\section*{Entanglement of two coupled resonators}

\subsection*{1. Circuit and premises}

Two identical superconducting Nb resonators on a chip are modelled as lumped circuits. Node $j=1,2$ has a capacitance $C$ to ground and an inductance $L$ to ground. An inductance $L_c$ joins the two nodes. The premises are as follows.
\begin{itemize}
\item All elements are linear and lossless, and mutual inductances are set to zero.
\item The closed inductive loop carries no trapped or applied flux.
\item The pair is in its ground state.
\item The coupling is finite: $0<L_c<\infty$.
\end{itemize}

The coordinate of node $j$ is its flux $\phi_j$, defined by $\dot\phi_j=V_j$, where $V_j$ is the node voltage. An inductance with flux difference $\phi$ carries the current $\phi/L$, so Kirchhoff's current law at node 1 reads
\begin{equation}
C\ddot\phi_1+\frac{\phi_1}{L}+\frac{\phi_1-\phi_2}{L_c}=0 ,
\end{equation}
and the law at node 2 follows by exchanging the indices. Both equations are the Euler--Lagrange equations of
\begin{equation}
\mathcal L=\frac C2(\dot\phi_1^2+\dot\phi_2^2)-\frac{\phi_1^2+\phi_2^2}{2L}-\frac{(\phi_1-\phi_2)^2}{2L_c}.
\end{equation}
The momentum conjugate to $\phi_j$ is the charge $Q_j=\partial\mathcal L/\partial\dot\phi_j=C\dot\phi_j$. Quantisation imposes $[\phi_j,Q_k]=i\hbar\delta_{jk}$, and the Hamiltonian is
\begin{equation}
H=\frac{Q_1^2+Q_2^2}{2C}+\frac{\phi_1^2+\phi_2^2}{2L}+\frac{(\phi_1-\phi_2)^2}{2L_c}.
\end{equation}

\subsection*{2. Normal modes and ground state}

Define
\begin{equation}
\phi_\pm=\frac{\phi_1\pm\phi_2}{\sqrt2},\qquad Q_\pm=\frac{Q_1\pm Q_2}{\sqrt2}.
\end{equation}
This transformation is orthogonal. It therefore preserves the commutators and the sums of squares. Since $(\phi_1-\phi_2)^2=2\phi_-^2$, the Hamiltonian separates:
\begin{equation}
H=\sum_{\sigma=\pm}\left(\frac{Q_\sigma^2}{2C}+\frac{C\omega_\sigma^2\phi_\sigma^2}{2}\right),
\end{equation}
\begin{equation}
\omega_+^2=\frac1{LC},\qquad \omega_-^2=\frac1C\left(\frac1L+\frac2{L_c}\right).
\label{modes}
\end{equation}
The label $+$ denotes the symmetric mode, so $\omega_->\omega_+$ here.

The ground state is the product of the two oscillator ground states. With $a_\pm=C\omega_\pm/\hbar$ it is
\begin{equation}
\psi=\left(\frac{a_+a_-}{\pi^2}\right)^{1/4}\exp\left(-\frac{a_+\phi_+^2+a_-\phi_-^2}{2}\right).
\end{equation}
Write $x$ for the flux of resonator 1 and $y$ for that of resonator 2, and introduce
\begin{equation}
s=a_++a_-,\qquad d=a_+-a_-,\qquad \kappa=\sqrt{a_+a_-},
\end{equation}
which satisfy $d^2=s^2-4\kappa^2$. Expanding the squares gives
\begin{equation}
\psi(x,y)=\sqrt{\frac{\kappa}{\pi}}\exp\left[-\frac s4(x^2+y^2)-\frac d2\,xy\right].
\label{psi}
\end{equation}
Because $d\neq0$, the term $xy$ prevents $\psi$ from factoring into a function of $x$ times a function of $y$. The two resonators are entangled.

\subsection*{3. Reduced density matrix of one resonator}

An observable $A$ of resonator 1 acts on $x$ alone. Its mean value in the state $\psi$ is $\mathrm{Tr}(\rho A)$, where $\rho$ results from integrating over the flux of resonator 2. Since $\psi$ is real,
\begin{equation}
\rho(x,x')=\int_{-\infty}^{\infty}\psi(x,y)\,\psi(x',y)\,dy .
\end{equation}
Inserting (\ref{psi}) leaves the Gaussian integral
\begin{equation}
\int_{-\infty}^{\infty}e^{-sy^2/2-d(x+x')y/2}\,dy=\sqrt{\frac{2\pi}{s}}\;e^{d^2(x+x')^2/(8s)} .
\end{equation}
Collecting the terms in $x^2+x'^2$ and in $xx'$ gives
\begin{equation}
\rho(x,x')=\sqrt{\frac{\gamma-\beta}{\pi}}\exp\left[-\frac\gamma2(x^2+x'^2)+\beta xx'\right],
\label{rho}
\end{equation}
with
\begin{equation}
\beta=\frac{d^2}{4s}=\frac{s^2-4\kappa^2}{4s},\qquad
\gamma=\frac s2-\frac{d^2}{4s}=\frac{s^2+4\kappa^2}{4s}.
\label{bg}
\end{equation}
The prefactor follows from $\gamma-\beta=2\kappa^2/s$. Two further relations are needed below:
\begin{equation}
\gamma+\beta=\frac s2,\qquad \gamma^2-\beta^2=\kappa^2 .
\label{rel}
\end{equation}
Setting $x'=x$ and integrating gives $\mathrm{Tr}\,\rho=1$, as a density matrix requires.

\subsection*{4. Eigenvalues}

The task is to solve
\begin{equation}
\int_{-\infty}^{\infty}\rho(x,x')\,u_n(x')\,dx'=\lambda_n u_n(x).
\end{equation}
All eigenfunctions can be treated together with the generating function of the Hermite polynomials,
\begin{equation}
e^{2tz-t^2}=\sum_{n=0}^\infty\frac{t^n}{n!}H_n(z).
\end{equation}
Let
\begin{equation}
f_t(x)=e^{-\kappa x^2/2}\,e^{2t\sqrt\kappa\,x-t^2}=\sum_{n=0}^\infty\frac{t^n}{n!}\,H_n(\sqrt\kappa\,x)\,e^{-\kappa x^2/2}.
\label{ft}
\end{equation}
Applying $\rho$ to $f_t$ requires one more Gaussian integral, with quadratic coefficient $(\gamma+\kappa)/2$ and linear coefficient $\beta x+2t\sqrt\kappa$:
\begin{equation}
(\rho f_t)(x)=\sqrt{\frac{2(\gamma-\beta)}{\gamma+\kappa}}\;
\exp\left[-\frac{\gamma x^2}{2}+\frac{(\beta x+2t\sqrt\kappa)^2}{2(\gamma+\kappa)}-t^2\right].
\end{equation}
Define $\xi=\beta/(\gamma+\kappa)$ and use $\beta^2=(\gamma-\kappa)(\gamma+\kappa)$ from (\ref{rel}). The three parts of the exponent become:
\begin{itemize}
\item the coefficient of $x^2$ is $-\gamma/2+(\gamma-\kappa)/2=-\kappa/2$;
\item the coefficient of $xt$ is $2\beta\sqrt\kappa/(\gamma+\kappa)=2\xi\sqrt\kappa$;
\item the coefficient of $t^2$ is $2\kappa/(\gamma+\kappa)-1=-(\gamma-\kappa)/(\gamma+\kappa)=-\xi^2$.
\end{itemize}
This is the exponent of $f_t$ with $t$ replaced by $\xi t$.

The prefactor simplifies as well. By (\ref{rel}), $\kappa^2=(\gamma-\beta)(\gamma+\beta)$, so
\begin{equation}
(\gamma+\kappa-\beta)^2=(\gamma-\beta)\left[(\gamma-\beta)+2\kappa+(\gamma+\beta)\right]=2(\gamma-\beta)(\gamma+\kappa).
\end{equation}
Dividing by $(\gamma+\kappa)^2$ and taking the positive root shows that the prefactor is $1-\xi$. Hence
\begin{equation}
\rho f_t=(1-\xi)\,f_{\xi t}.
\label{key}
\end{equation}
Differentiate (\ref{key}) $n$ times with respect to $t$ and set $t=0$. The Gaussian decay of the integrand permits differentiation under the integral. By (\ref{ft}) the result is
\begin{equation}
u_n(x)=H_n(\sqrt\kappa\,x)\,e^{-\kappa x^2/2},\qquad \lambda_n=(1-\xi)\,\xi^n,\qquad n=0,1,2,\dots
\label{lambda}
\end{equation}
The Hermite functions form a complete orthogonal set, so (\ref{lambda}) is the whole spectrum.

It remains to express $\xi$ by the normal frequencies. From (\ref{bg}),
\begin{equation}
\gamma+\kappa=\frac{(s+2\kappa)^2}{4s},\qquad \beta=\frac{(s-2\kappa)(s+2\kappa)}{4s}.
\end{equation}
Since $s\pm2\kappa=(\sqrt{a_+}\pm\sqrt{a_-})^2$ and the factor $C/\hbar$ cancels,
\begin{equation}
\xi=\frac{s-2\kappa}{s+2\kappa}=\left(\frac{\sqrt{\omega_+}-\sqrt{\omega_-}}{\sqrt{\omega_+}+\sqrt{\omega_-}}\right)^2 .
\label{xi}
\end{equation}
The frequencies are positive and unequal, so $0<\xi<1$ and the eigenvalues sum to one.

\subsection*{5. Purity and entropy}

The purity $\mu=\mathrm{Tr}\,\rho^2$ equals one for a pure state and is smaller for a mixed one. The geometric series gives
\begin{equation}
\mu=(1-\xi)^2\sum_{n=0}^\infty\xi^{2n}=\frac{1-\xi}{1+\xi}=\frac{2\kappa}{s}=\frac{2\sqrt{\omega_+\omega_-}}{\omega_++\omega_-}.
\label{mu}
\end{equation}
It is the ratio of the geometric to the arithmetic mean of the two normal frequencies.

For a pure state of the pair, the entanglement entropy is the von Neumann entropy of either reduced density matrix. With natural logarithms, that is in nats,
\begin{equation}
S=-\sum_n\lambda_n\ln\lambda_n=-\ln(1-\xi)-\bar n\ln\xi,\qquad \bar n=\sum_n n\lambda_n=\frac{\xi}{1-\xi},
\end{equation}
and therefore
\begin{equation}
S=-\ln(1-\xi)-\frac{\xi\ln\xi}{1-\xi}.
\label{S}
\end{equation}
Division by $\ln2$ converts the value to bits.

\subsection*{6. What the circuit parameters control}

Equation (\ref{modes}) gives the frequency ratio
\begin{equation}
r=\frac{\omega_-}{\omega_+}=\sqrt{1+\frac{2L}{L_c}},\qquad \sqrt\xi=\frac{\sqrt r-1}{\sqrt r+1}=1-\frac{2}{\sqrt r+1}.
\end{equation}
The capacitance has cancelled: in this circuit $\xi$, $\mu$ and $S$ are functions of $L/L_c$. A smaller $L_c$ at fixed $L$ raises $r$, and a larger $r$ raises $\xi$. Differentiating (\ref{S}) gives
\begin{equation}
\frac{dS}{d\xi}=-\frac{\ln\xi}{(1-\xi)^2}>0 ,
\end{equation}
so the entropy rises too. Stronger inductive coupling means more entanglement in the ground state.

$L/L_c$ is varied on a logarithmic scale in the figure, which shows the entropy $S$ in nats and the purity $\mu$; no other circuit parameter needs to be fixed. At weak coupling the entropy is close to zero and the purity close to one. As the coupling grows, $S$ rises and $\mu$ falls steadily.

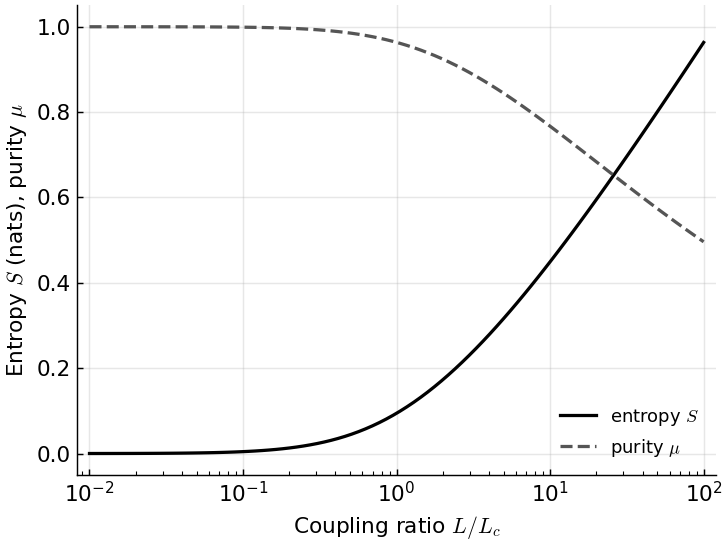

\subsection*{7. Two ways to read the mixed state}

\textbf{Fluctuations.} In the ground state $\langle\phi_\pm^2\rangle=1/(2a_\pm)$ and $\langle Q_\pm^2\rangle=\hbar^2a_\pm/2$. The cross terms $\langle\phi_+\phi_-\rangle$ and $\langle Q_+Q_-\rangle$ vanish because each mode function is even. For resonator 1 this yields
\begin{equation}
\langle\phi_1^2\rangle=\frac{s}{4\kappa^2}=\frac{\hbar}{4C}\left(\frac1{\omega_+}+\frac1{\omega_-}\right),\qquad
\langle Q_1^2\rangle=\frac{\hbar^2s}{4}=\frac{\hbar C(\omega_++\omega_-)}{4}.
\end{equation}
Both mean values $\langle\phi_1\rangle$ and $\langle Q_1\rangle$ are zero, so the standard deviations obey
\begin{equation}
\Delta\phi_1\,\Delta Q_1=\frac{\hbar s}{4\kappa}=\frac{\hbar}{2\mu}.
\label{unc}
\end{equation}
The purity thus follows from the flux noise and the charge noise of one resonator. Entanglement lifts their product above the minimum $\hbar/2$.

\textbf{Effective temperature.} The functions $u_n$ are the energy eigenfunctions of a single oscillator with capacitance $C$ and frequency $\omega_e=\hbar\kappa/C=\sqrt{\omega_+\omega_-}$. Its thermal populations are proportional to $e^{-n\hbar\omega_e/(k_BT_e)}$. They coincide with $\lambda_n$ if
\begin{equation}
T_e=\frac{\hbar\omega_e}{k_B\ln(1/\xi)} .
\label{Te}
\end{equation}
Seen alone, resonator 1 is in the thermal state of this reference oscillator, although the pair is in a pure state with zero entropy. $T_e$ is a parameter of $\rho$ and is not the temperature of the chip.

\subsection*{8. Numerical illustration}

Take the model circuit of Section 1 with assumed values $L=$ 1 nH, $C=$ 0.5 pF and $L_c=$ 0.25 nH. Coupling is called strong here when $L_c<L$, which these values satisfy. The results belong to this model circuit.

Equation (\ref{modes}) gives normal frequencies $\omega_+/2\pi=$ 7.12 GHz and $\omega_-/2\pi=$ 21.4 GHz, with the ratio $r=$ 3. Equation (\ref{xi}) then gives $\xi=$ 0.07180. The first eigenvalues of the reduced density matrix are

\begin{center}
\begin{tabular}{cc}
\hline
$n$ & $\lambda_n$\\
\hline
0 & 0.92820\\
1 & 0.06664\\
2 & 0.00478\\
3 & 0.00034\\
\hline
\end{tabular}
\end{center}

The purity (\ref{mu}) is $\mu=$ 0.866. The entropy (\ref{S}) is $S=$ 0.278 nats, or 0.401 bits.

The standard deviations of resonator 1 are $\Delta\phi_1=$ 0.0192 flux quanta $h/(2e)$ and $\Delta Q_1=$ 9.58 elementary charges $e$. Their product is 1.15 times the minimum $\hbar/2$, which equals $1/\mu$ as (\ref{unc}) requires. The effective temperature (\ref{Te}) is $T_e=$ 225 mK.